# Cube-root criterion for the cusp of suppressor breakdown

A suppressor slows metal growth where it is adsorbed, and growth buries the adsorbed suppressor. This feedback can give one interfacial potential three steady coverages. The problems below derive the condition for this,

$$m^{1/3}+r^{1/3}<1,$$

where $m$ measures suppressor supply against adsorption and $r$ measures growth through the suppressed surface.

## Model and conventions

- $\theta$ is the fraction of adsorption sites covered by suppressor, and $x=1-\theta$ is the free fraction. The saturated surface holds $\Gamma$ moles per area.
- Adsorption is linear in the concentration $C_s$ at the surface and in the free fraction. Its rate per site is $kC_sx$.
- Burial is driven by growth. Its rate per site is $v\theta/\lambda$, with growth rate $v$ and burial length $\lambda$. Buried suppressor does not return to the solution.
- Suppressor crosses a layer of fixed thickness $d$ by steady diffusion with coefficient $D$. The concentration at the outer edge is $C_b$.
- $\eta$ is the cathodic overpotential at the interface, counted positive for deposition. Free and covered areas follow the same Tafel law:

$$v=s(\eta)\,[v_0(1-\theta)+v_1\theta],\qquad s(\eta)=e^{\eta/V_T},\qquad V_T=\frac{RT}{\alpha F}.$$

Here $\alpha$ is the transfer coefficient, and $v_0>v_1>0$ are the prefactors of the free and the covered surface. All other parameters are positive and independent of $\eta$. The two dimensionless groups are

$$m=\frac{D}{\Gamma k d},\qquad r=\frac{v_1}{v_0-v_1}.$$

The second group is called the leakage ratio.

## Problem 1: How much suppressor reaches the surface?

Find $C_s$ and the adsorption rate per site as functions of $x$.

**Solution.** In the steady layer, the diffusive flux equals the flux taken up by adsorption:

$$\frac{D}{d}(C_b-C_s)=\Gamma kC_sx .$$

Division by $\Gamma k$ gives $m(C_b-C_s)=C_sx$, and therefore

$$C_s=\frac{m}{m+x}\,C_b,\qquad kC_sx=kC_b\,\frac{mx}{m+x}.$$

For $x\ll m$ the adsorption rate tends to $kC_bx$, which is set by adsorption kinetics. For $x\gg m$ it tends to $kC_bm$, which is set by diffusion. A small $m$ thus means that a freed surface cannot raise its uptake in proportion to its free area.

## Problem 2: Which potential belongs to a given coverage?

Write the steady-state condition so that the potential stands on one side and the free fraction on the other.

**Solution.** With $\theta=1-x$, the growth rate becomes

$$v=s\,[v_1+(v_0-v_1)x]=s\,(v_0-v_1)(r+x).$$

Define the dimensionless drive

$$w=\frac{s(\eta)\,(v_0-v_1)}{\lambda kC_b}.$$

The burial rate per site is then $kC_b\,w(r+x)(1-x)$. Setting it equal to the adsorption rate of Problem 1 gives

$$w=W(x),\qquad W(x)=\frac{mx}{(m+x)(r+x)(1-x)} .$$

The end points are not steady states. At $x=0$ adsorption vanishes while burial equals $kC_bwr>0$. At $x=1$ burial vanishes while adsorption is positive. Every steady state therefore lies in $0<x<1$.

The function $W$ tends to 0 as $x\to0$ and to infinity as $x\to1$. Since it is continuous, each $w>0$ has at least one steady state. More than one is possible only if $W$ falls somewhere.

## Problem 3: When does the curve fall?

Find the condition on $m$ and $r$ for $W$ to have a falling section in $0<x<1$.

**Solution.** The reciprocal is easier to differentiate. Let

$$Q(x)=\frac{m}{W(x)}=\frac{(m+x)(r+x)(1-x)}{x}.$$

Multiplying out gives

$$Q(x)=\frac{mr}{x}+(m+r-mr)+(1-m-r)x-x^2 .$$

With the abbreviations

$$S=1-m-r,\qquad h(x)=2x+\frac{mr}{x^2},$$

the derivative is $Q'=S-h$. Since $W=m/Q$,

$$W'(x)=\frac{m}{Q^2}\,[h(x)-S].$$

So $W$ falls exactly where $h(x)<S$. Now $h'=2-2mr/x^3$ vanishes at

$$x_c=(mr)^{1/3},$$

and $h''=6mr/x^4>0$. The minimum of $h$ over all positive $x$ is therefore

$$h(x_c)=2x_c+\frac{x_c^3}{x_c^2}=3x_c .$$

If $S\le3x_c$, then $h\ge S$ everywhere, with equality at one point at most. In that case $W$ rises strictly.

If $S>3x_c$, then $h=S$ has two roots $x_1<x_c<x_2$. Both lie below 1: since $S<1$, we have $x_c<1/3$, and $h(1)=2+mr>S$ places $x_2$ below 1. A falling section thus exists if and only if

$$m+r+3(mr)^{1/3}<1 .$$

## Problem 4: The cube-root criterion

Bring this condition into its cube-root form, and show that it is equivalent to a range of potentials with three steady states.

**Solution.** Put $a=m^{1/3}$ and $b=r^{1/3}$. The condition reads $a^3+b^3+3ab-1<0$. The left side factorises:

$$a^3+b^3+3ab-1=(a+b-1)\,(a^2+b^2+1-ab+a+b).$$

The second factor equals

$$\tfrac12\left[(a-b)^2+(a+1)^2+(b+1)^2\right],$$

which is positive. The sign is therefore that of $a+b-1$, and the condition becomes

$$\boxed{\,m^{1/3}+r^{1/3}<1\,}$$

When it holds, $W$ rises on $(0,x_1)$, falls on $(x_1,x_2)$ and rises on $(x_2,1)$. Each section is crossed once by every $w$ with

$$W(x_2)<w<W(x_1),$$

so each such drive has exactly three steady states. When the condition fails, $W$ rises strictly and each drive has exactly one.

It remains to pass from drive to potential. The factor $s(\eta)$ is continuous, increases strictly and takes every positive value, so the interval of drives corresponds to one interval of potentials. Inverting the definition of $w$ gives

$$\eta=V_T\ln\frac{w\,\lambda kC_b}{v_0-v_1},\qquad \Delta\eta=V_T\ln\frac{W(x_1)}{W(x_2)},$$

where $\Delta\eta$ is the width of the interval.

Two consequences follow:

- The criterion is symmetric in $m$ and $r$, and each must be less than 1. For the leakage this means $v_1<v_0/2$.
- Neither $C_b$ nor $\lambda$ enters the criterion or $\Delta\eta$. Doubling $C_b$ shifts the whole interval by $V_T\ln2$ towards larger $\eta$.

## Problem 5: Which states are stable, and where does a jump land?

Let the coverage vary slowly enough for the diffusion layer to stay steady. Find the stable states and the free fraction reached after breakdown.

**Solution.** The free fraction grows by burial and shrinks by adsorption:

$$\frac{dx}{dt}=kC_b\left[w(r+x)(1-x)-\frac{mx}{m+x}\right]=kC_b(r+x)(1-x)\,[w-W(x)] .$$

The prefactor is positive. A small deviation from a steady state therefore decays where $W'>0$ and grows where $W'<0$. Of three states, the outer two are stable and the middle one is unstable.

Raise $\eta$ slowly from the suppressed state with small $x$. The state follows the first rising section up to $x_1$. Just beyond $w=W(x_1)$, the bracket is positive all the way to the third section, so $x$ runs there. This is suppressor breakdown.

To find the landing point, write $w=W(x)$ as a cubic:

$$x^3-Sx^2-\left(m+r-mr-\frac mw\right)x-mr=0 .$$

Its roots add up to $S$. At $w=W(x_1)$ the root $x_1$ is double, so the landing point is

$$x_{\rm open}=S-2x_1 .$$

Since $v\propto r+x$ at fixed potential, breakdown multiplies the growth rate by $(r+S-2x_1)/(r+x_1)$. On the way back, the open state is lost at $x_2$, and the surface returns to $S-2x_2$.

## Problem 6: Why is the limit a cusp?

Keep $r$ fixed and let $m$ approach its critical value $m_c=(1-r^{1/3})^3$ from below. Find the drive at which the two folds meet, and the leading form of $\Delta\eta$.

**Solution.** In this problem $a=m_c^{1/3}$ and $b=r^{1/3}$, so $a+b=1$. The folds meet at $x_c=ab$. There

$$m_c+x_c=a(a^2+b)=a(1-ab),\qquad r+x_c=b(b^2+a)=b(1-ab),$$

because $a^2+b=a^2+1-a=1-ab$, and likewise with $a$ and $b$ exchanged. Insertion into $W$ gives the critical drive

$$w_c=\left(\frac{a}{1-ab}\right)^3,\qquad Q(x_c)=\frac{m_c}{w_c}=(1-ab)^3 .$$

Slightly below $m_c$, let $\delta=S-3(mr)^{1/3}$. To first order in $m_c-m$,

$$\delta=\left(1+\frac{b}{a^2}\right)(m_c-m)=\frac{1-ab}{a^2}\,(m_c-m).$$

With $y=x-x_c$ and $h''(x_c)=6/x_c$, the expansion about the minimum is $h\simeq3x_c+3y^2/x_c$. The folds lie at $y=\pm q$ with $q=\sqrt{\delta x_c/3}$. From $(\ln W)'=(h-S)/Q$,

$$\ln\frac{W(x_1)}{W(x_2)}\simeq\frac1{Q(x_c)}\int_{-q}^{q}\left(\delta-\frac{3y^2}{x_c}\right)dy=\frac{4\delta q}{3(1-ab)^3}.$$

Inserting $\delta$ and $q$ yields

$$\Delta\eta\simeq V_T\,\frac{4\sqrt{ab}}{3\sqrt3\,a^3(1-ab)^{3/2}}\,(m_c-m)^{3/2}.$$

The distance between the two fold lines in the plane of $m$ and $\eta$ closes with the power $3/2$. The lines therefore share a tangent at their meeting point, which is a cusp.

## Problem 7: A copper bath with a weak suppressor

Apply the criterion to a model copper bath with a weak polyethylene glycol suppressor at 298 K. The parameters in the table are assumed, so the results belong to this model bath.

| Assumed parameter | Value |
|---|---|
| Leakage ratio $r$ | 0.1 |
| Diffusion coefficient $D$ | 5 × 10⁻¹¹ m²/s |
| Layer thickness $d$ | 50 µm |
| Saturation density $\Gamma$ | 10⁻⁷ mol/m² |
| Adsorption constant $k$ | 200 m³/(mol s) |
| Bulk concentration $C_b$ | 0.05 mol/m³ |
| Burial length $\lambda$ | 1 nm |
| Free-surface prefactor $v_0$ | 0.02 nm/s |
| Transfer coefficient $\alpha$ | 0.5 |

Does the bath have a range of potentials with three steady states? If so, where is it, and how large is the jump in growth rate?

**Solution.** The supply number is $m=D/(\Gamma kd)=$ 0.0500. The sum of cube roots is

$m^{1/3}+r^{1/3}=$ 0.833,

which is below 1, so the range exists. At this leakage the critical supply number is $m_c=$ 0.154. Since $m$ varies as $1/d$, three states require a layer thicker than

$d_c=D/(\Gamma km_c)=$ 16.2 µm.

At the given layer thickness, the leakage ratio could rise to $(1-m^{1/3})^3=$ 0.252 before the range closed.

The folds are the roots of $2x+mr/x^2=1-m-r$. The definition of $r$ gives $v_0-v_1=v_0/(1+r)$, which fixes the potentials:

| | Free fraction $x$ | Drive $w$ | $\eta$ (mV) |
|---|---|---|---|
| Breakdown, $x_1$ | 0.0859 | 0.186 | 237.7 |
| Return, $x_2$ | 0.410 | 0.148 | 226.0 |

The range is $\Delta\eta=$ 11.7 mV wide. At breakdown the free fraction jumps from 0.0859 to $S-2x_1=$ 0.678, and the growth rate rises by a factor of 4.19.

The breakdown and return potentials nearly meet just above $d_c$, then move apart as both fall with increasing layer thickness $d$. They are plotted for $r=$ 0.1, with all other parameters except $d$ held at their values in the table. Between the two curves the bath has three steady states, and above or below them it has one.

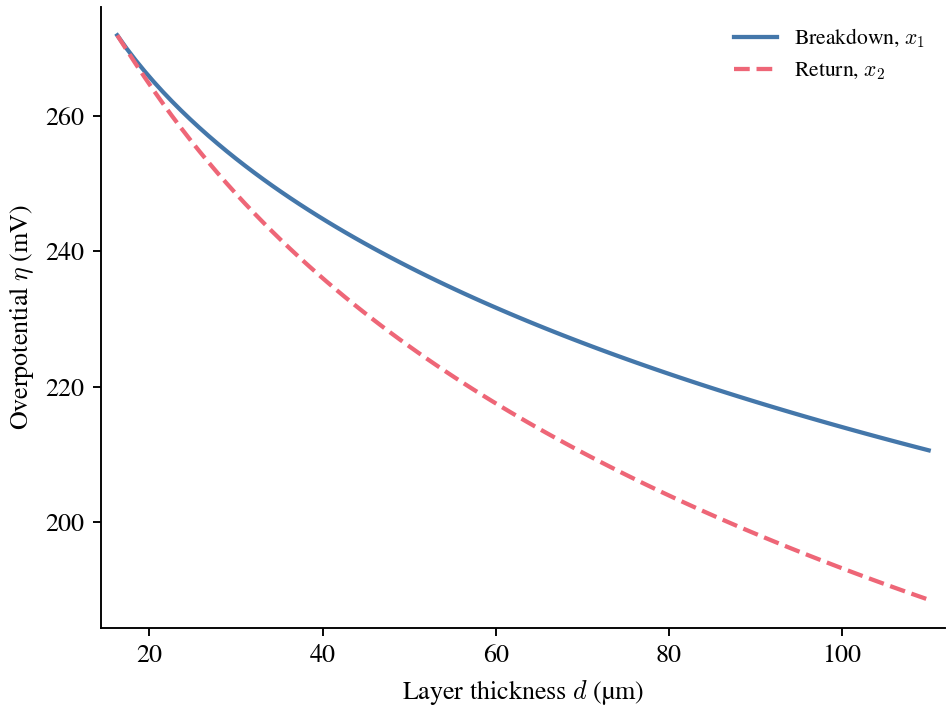

## Problem 8: Breakdown at the floor of a trench

The same bath now plates a trench of depth $H=$ 50 µm. The floor and the outer field have the same $\eta$. The walls are inert, and each surface is fed through its own straight column of liquid without lateral exchange. The column is $d$ long for the field and $d+H$ long for the floor. Starting from suppressed surfaces at a potential below both ranges, $\eta$ is raised slowly at fixed $H$. Which surface breaks down first?

**Solution.** The longer column lowers the supply number of the floor to

$m_{\rm floor}=D/[\Gamma k(d+H)]=$ 0.0250.

The floor therefore satisfies the criterion as well. At fixed $x$, $W$ contains $m$ through the factor $m/(m+x)$, which increases with $m$. Since $W'=0$ at the fold, the breakdown drive changes with $m$ as

$$\frac{dW(x_1)}{dm}=\left.\frac{\partial W}{\partial m}\right|_{x_1}>0 .$$

The floor, with the smaller $m$, breaks down first. Its breakdown potential is 214.0 mV, which is 23.6 mV below that of the field.

Halfway between these two potentials, the floor is open and the field is still suppressed. Solving $w=W(x)$ for each surface gives free fractions of 0.822 and 0.0296. With $v=w\lambda kC_b(r+x)$, the growth rates are

- floor: 1.36 nm/s,
- field: 0.191 nm/s.

The floor grows 7.12 times as fast as the field. In this model, growth from the bottom up results from the longer supply path alone, because both surfaces share the same potential, kinetics and leakage ratio.